COLLISIONAL GROWTH OF LANGMUIR WAVES DRIVEN BY A COLD ELECTRON BEAM

Result

A cold electron beam of velocity v_b crosses a cold plasma whose electrons lose momentum at the rate ν. For the wave with k v_b = ω_p, and for γ ≪ ν ≪ ω_p, the wave amplitude grows as exp(γt) with

γ = ω_b √(ω_p/(2ν)).

Here ω_p and ω_b are the plasma frequencies of the plasma electrons and of the beam electrons. The growth rate scales as the square root of the beam density. Without collisions it scales as the cube root.

1. Premises and conventions

P1. The problem is one-dimensional and electrostatic. All perturbations vary along x, the beam direction, and the field E points along x.

P2. The unperturbed state is uniform. Plasma electrons of density n₀ are at rest, beam electrons of density n_b move at v_b, and immobile ions of density n₀ + n_b neutralise the charge. The steady beam current is closed externally, and no steady electric or magnetic field enters the model.

P3. Both electron populations are cold: pressure and velocity spread are zero. Motion is non-relativistic.

P4. Plasma electrons feel the drag force −mνv, with constant ν. Beam electrons feel no drag. Section 7 derives what this last premise requires.

P5. Perturbations are small, so products of perturbations are dropped.

Perturbations vary as exp[i(kx − ωt)], with real k > 0 and complex ω. A positive imaginary part of ω means growth in time. The growth rate refers to the amplitude, so quantities quadratic in the field grow at twice that rate. The electron charge is −e, and

ω_p² = n₀e²/(ε₀m),  ω_b² = n_b e²/(ε₀m).

2. Dispersion relation

Plasma electrons. The linearised momentum equation is

m(−iω + ν)v₁ = −eE.

Since −iω + ν = −i(ω + iν), this gives

v₁ = −ieE/[m(ω + iν)].

Continuity, −iωn₁ + ikn₀v₁ = 0, then gives

n₁ = kn₀v₁/ω = −ikn₀eE/[mω(ω + iν)].

Beam electrons. In the linearised equations the time derivative is joined by the convective term v_b ∂/∂x, so ω is replaced by ω − kv_b. There is no drag. Hence

v_b1 = −ieE/[m(ω − kv_b)],
n_b1 = −ikn_b eE/[m(ω − kv_b)²].

Poisson's equation is

ikε₀E = −e(n₁ + n_b1).

Inserting both densities and dividing by ikε₀E, which is non-zero for a wave, gives

1 = ω_p²/[ω(ω + iν)] + ω_b²/(ω − kv_b)².  (1)

It is useful to separate the plasma part,

K(ω) = 1 − ω_p²/[ω(ω + iν)],

so that (1) reads

(ω − kv_b)² K(ω) = ω_b².  (2)

3. Reduction at synchronism

Set kv_b = ω_p and write ω = ω_p + δ. Then ω − kv_b = δ. Bringing K to a common denominator gives

K = [ω_p(2δ + iν) + δ(δ + iν)]/[(ω_p + δ)(ω_p + δ + iν)].

Two simplifications follow from |δ| ≪ ω_p and ν ≪ ω_p.

First, the denominator tends to ω_p².

Second, the term δ(δ + iν) in the numerator can be dropped. To see this for a growing wave, write δ = x + iy with y > 0. Then

|2δ + iν|² − |δ + iν|² = 3x² + 3y² + 2yν > 0.

The dropped term is therefore smaller than the retained one by at least the factor |δ|/ω_p.

What remains is

K ≈ (2δ + iν)/ω_p,  (3)

and (2) becomes the cubic

δ²(2δ + iν) = ω_b²ω_p.  (4)

The two terms in the bracket compete. The term 2δ is the response of an undamped plasma oscillation slightly off its natural frequency. The term iν comes from the drag. Their relative size decides the density law.

4. The collisional limit

Let |δ| ≪ ν. Then 2δ is dropped against iν in (4), leaving

iνδ² = ω_b²ω_p,  or  δ² = −iω_b²ω_p/ν.  (5)

Because (−1 + i)² = −2i, the two solutions are

δ = ±(−1 + i) ω_b √(ω_p/(2ν)).

The upper sign has a positive imaginary part and grows. Thus

γ = Im δ = ω_b √(ω_p/(2ν)),  Re δ = −γ.  (6)

The real part shows that the wave frequency is ω_p − γ to this order. Its phase velocity is v_b(1 − γ/ω_p), slightly below the beam velocity.

The cubic has a third root. With δ = νz it reads

z²(2z + i) = q,  q = ω_b²ω_p/ν³ = 2(γ/ν)².

As q → 0, two roots tend to z = 0 and the third tends to z = −i/2. The first two are the pair just found. The third is a plasma oscillation damped at the rate ν/2. Equation (6) therefore describes the one growing root of the cubic in this limit.

Consistency. The assumption |δ| ≪ ν must hold for the solution obtained. From (6), |δ| = √2 γ, and

(γ/ν)² = ω_b²ω_p/(2ν³) = (n_b/n₀)/[2(ν/ω_p)³].

So the collisional law requires

n_b/n₀ ≪ 2(ν/ω_p)³,  with ν ≪ ω_p.  (7)

Leading corrections. Restoring 2δ in the cubic and solving by successive powers of δ₀/ν, where δ₀ = (−1 + i)γ, gives

δ = δ₀ + iδ₀²/ν − 5δ₀³/(2ν²) + …

Since δ₀² = −2iγ², the second term equals 2γ²/ν. It is real and leaves the growth rate unchanged. Since δ₀³ = 2(1 + i)γ³, the third term multiplies the growth rate by 1 − 5(γ/ν)².

The finite ratio ν/ω_p gives a separate correction. At ω = ω_p, without the approximation (3), K = iν/(ω_p + iν). Hence δ² = δ₀²(1 + iν/ω_p), and to first order the growth rate is multiplied by 1 − ν/(2ω_p).

5. The cube-root law and what replaces it

For ν = 0 the cubic (4) becomes

δ³ = ω_b²ω_p/2.

Its roots have phases 0, 2π/3 and 4π/3. The root with phase 2π/3 grows, at the rate

γ₀ = (√3/2)(ω_b²ω_p/2)^(1/3).  (8)

The densities enter the two laws as

without collisions:  γ₀ ∝ n_b^(1/3) n₀^(1/6),
with collisions:     γ ∝ n_b^(1/2) n₀^(1/4) ν^(−1/2).

In both cases k is readjusted to keep kv_b = ω_p when n₀ changes.

The change of exponent can be read from (4). Without collisions K is proportional to δ, so the equation contains δ³. With strong enough collisions K is the constant iν/ω_p, so the equation contains δ².

The two rates are related by ω_b²ω_p = 2νγ², which follows from (6). Substitution in (8) gives γ₀ = (√3/2)(νγ²)^(1/3), and therefore

γ/γ₀ = (2/√3)(γ/ν)^(1/3).  (9)

For γ ≪ ν this ratio is small: collisions lower the growth rate, but at synchronism they do not remove the instability.

6. Synchronism is not the point of fastest growth

The condition kv_b = ω_p defines the result (6). Growth is somewhat faster at a slightly smaller k. To show this, let

kv_b = ω_p + Δ,  u = 2Δ/ν,

with |Δ| ≪ ω_p, and let δ again denote ω − kv_b. The wave frequency is now ω_p + Δ + δ, so (3) becomes

K ≈ [2(Δ + δ) + iν]/ω_p.

For |δ| ≪ ν this reduces to K ≈ ν(u + i)/ω_p, and

δ² = (ω_b²ω_p/ν)/(u + i).

For any complex δ, (Im δ)² = (|δ²| − Re δ²)/2. Here

|δ²| = (ω_b²ω_p/ν)/√(1 + u²),
Re δ² = (ω_b²ω_p/ν) u/(1 + u²).

Using ω_b²ω_p/(2ν) = γ², the growth rate at detuning u satisfies

γ(u)² = γ² G(u),  G(u) = [√(1 + u²) − u]/(1 + u²).  (10)

At u = 0, G = 1, as required. Setting dG/du = 0 gives

u² − 1 = u√(1 + u²).

Squaring yields 3u² = 1. The unsquared equation then selects u = −1/√3, because its left side is negative there. G is positive and tends to zero for u → ±∞, so this single stationary point is the maximum. Its value is G = 3√3/4.

The fastest growth therefore occurs at

kv_b = ω_p − ν/(2√3),

and its rate is 1.140 times the synchronous rate. The detuning changes the numerical factor and leaves the scaling with n_b, ω_p and ν unchanged.

7. What the drag-free beam requires

Suppose the perturbed beam velocity is also damped, by a force −mν_b v_b1, while the unperturbed beam is kept as in P2. In the beam momentum equation ω − kv_b is then replaced by ω − kv_b + iν_b. Continuity is unchanged. In (5) this replaces δ² by δ(δ + iν_b):

δ² + iν_bδ = δ₀²,  δ₀ = (−1 + i)γ.

Completing the square gives, for the growing branch,

δ = −iν_b/2 + √(δ₀² − ν_b²/4),

where the square root is the one that tends to δ₀ as ν_b → 0. To first order in ν_b/γ the growth rate becomes γ − ν_b/2. The premise of a drag-free beam thus requires ν_b ≪ γ. This is a stricter demand than ν_b ≪ ν.

8. Where the beam energy goes

An energy balance shows how the energy lost by the beam is divided. Let |E| be the instantaneous amplitude, and average over one wavelength.

The beam charge density is −en_b1. Charge continuity gives the perturbed beam current

J_b = iωε₀(ω_b²/δ²)E.

Equations (2) and (3) give ω_b²/δ² = (2δ + iν)/ω_p. With ω ≈ ω_p, the mean power density delivered to the beam is

½Re(J_bE*) = −½ε₀|E|²(ν + 2γ).

The minus sign means that the beam loses energy. The loss splits into two parts.

Dissipation. The drag dissipates ½n₀mν|v₁|². With |v₁| ≈ e|E|/(mω_p), this equals ½ε₀ν|E|².

Wave energy. The electric field stores ¼ε₀|E|². The oscillating plasma electrons store ¼n₀m|v₁|², which is also ¼ε₀|E|². The sum ½ε₀|E|² grows at the rate 2γ and takes up the power ε₀γ|E|².

The two parts add up to the beam loss. The ratio of stored to dissipated power is 2γ/ν. In the collisional regime most of the energy taken from the beam is therefore dissipated by the drag on the plasma electrons, and a small part builds up the wave.

9. Numerical illustration

A beam of 1000 eV electrons enters a nitrogen discharge plasma with n₀ = 3.0 × 10¹⁶ m⁻³ at a pressure of 20 Pa. The following parameters are assumed:

gas temperature: 300 K
momentum-loss rate coefficient of the plasma electrons: 1.0 × 10⁻¹³ m³/s
beam density: 2.0 × 10¹⁰ m⁻³

The beam is also assumed to be free of drag. The results below belong to this model and are not measured properties of nitrogen.

Step 1: collision frequency. The ideal-gas law gives n_g = p/(k_BT) = 4.83 × 10²¹ m⁻³. Multiplication by the rate coefficient gives ν = 4.83 × 10⁸ s⁻¹.

Step 2: plasma frequencies. The definitions in section 1 give ω_p = 9.77 × 10⁹ s⁻¹ and ω_b = 7.98 × 10⁶ s⁻¹.

Step 3: synchronous wave. The beam velocity is v_b = √(2 × energy/m) = 1.88 × 10⁷ m/s. The wavelength is 2πv_b/ω_p = 12.1 mm.

Step 4: growth rate. Equation (6) gives

γ = ω_b √(ω_p/(2ν)) = 2.54 × 10⁷ s⁻¹.

The amplitude grows by a factor e in 1/γ = 39.4 ns.

Step 5: regime. The ratios are γ/ν = 0.0526 and ν/ω_p = 0.0494. Both are below one tenth. In terms of density, n_b/n₀ = 6.67 × 10⁻⁷, while the bound in (7) is 2(ν/ω_p)³ = 2.41 × 10⁻⁴.

Step 6: comparison with the full relation. Solving (1) numerically at kv_b = ω_p, without the approximations of sections 3 and 4, gives a growth rate of 2.46 × 10⁷ s⁻¹. This is 3.2 percent below the value from (6).

Step 7: comparison with the cube-root law. Setting ν = 0 at the same densities, (8) gives γ₀ = 5.87 × 10⁷ s⁻¹. The collisional rate is 0.433 times this value, in agreement with (9).

The plot below shows the growth rate at synchronism against the beam density, from the cubic (4) and from its two limiting laws, with n₀ = 3.0 × 10¹⁶ m⁻³ and ν = 4.83 × 10⁸ s⁻¹ held fixed. At low beam density the cubic follows the square-root law (6), and at high beam density it approaches the cube-root law (8). The vertical line marks the bound in (7), where (6) would give γ = ν; near it the cubic lies visibly below both laws.

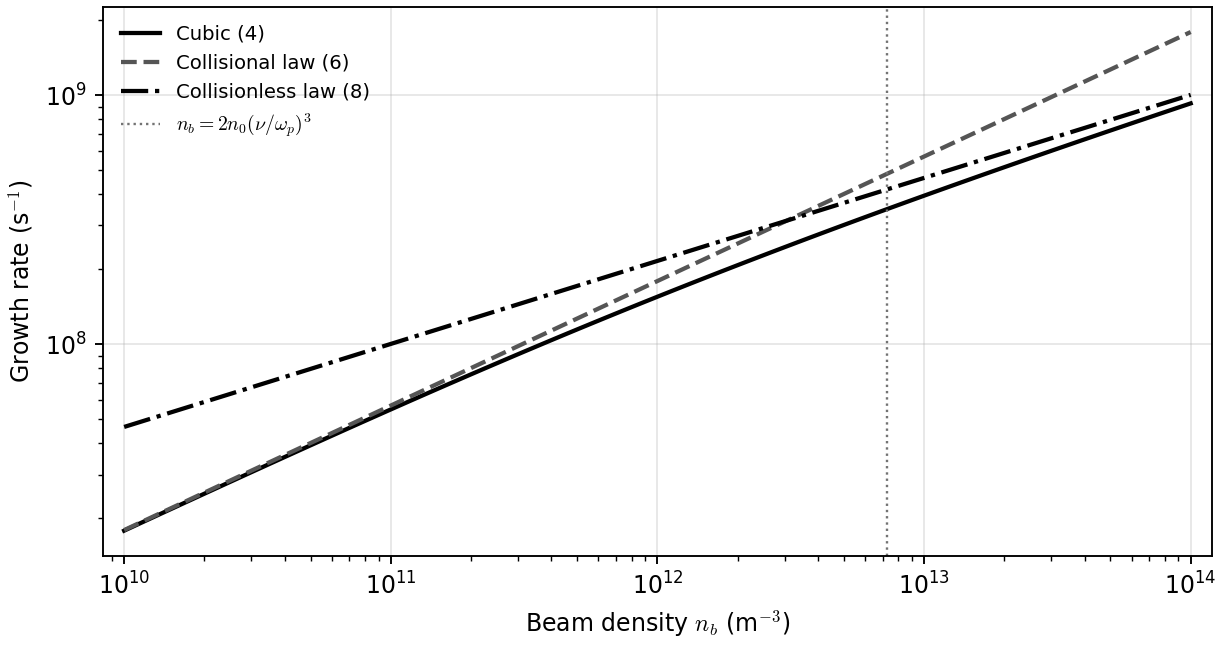

Step 8: demand on the beam. Write the beam drag rate as ν_b = n_gσ_bv_b, with σ_b an effective momentum-loss cross-section. Section 7 requires ν_b ≪ γ, hence σ_b ≪ γ/(n_gv_b) = 2.80 × 10⁻²² m². The growth rate in step 4 applies to a real gas if its cross-section at the beam energy meets this condition and the other premises hold.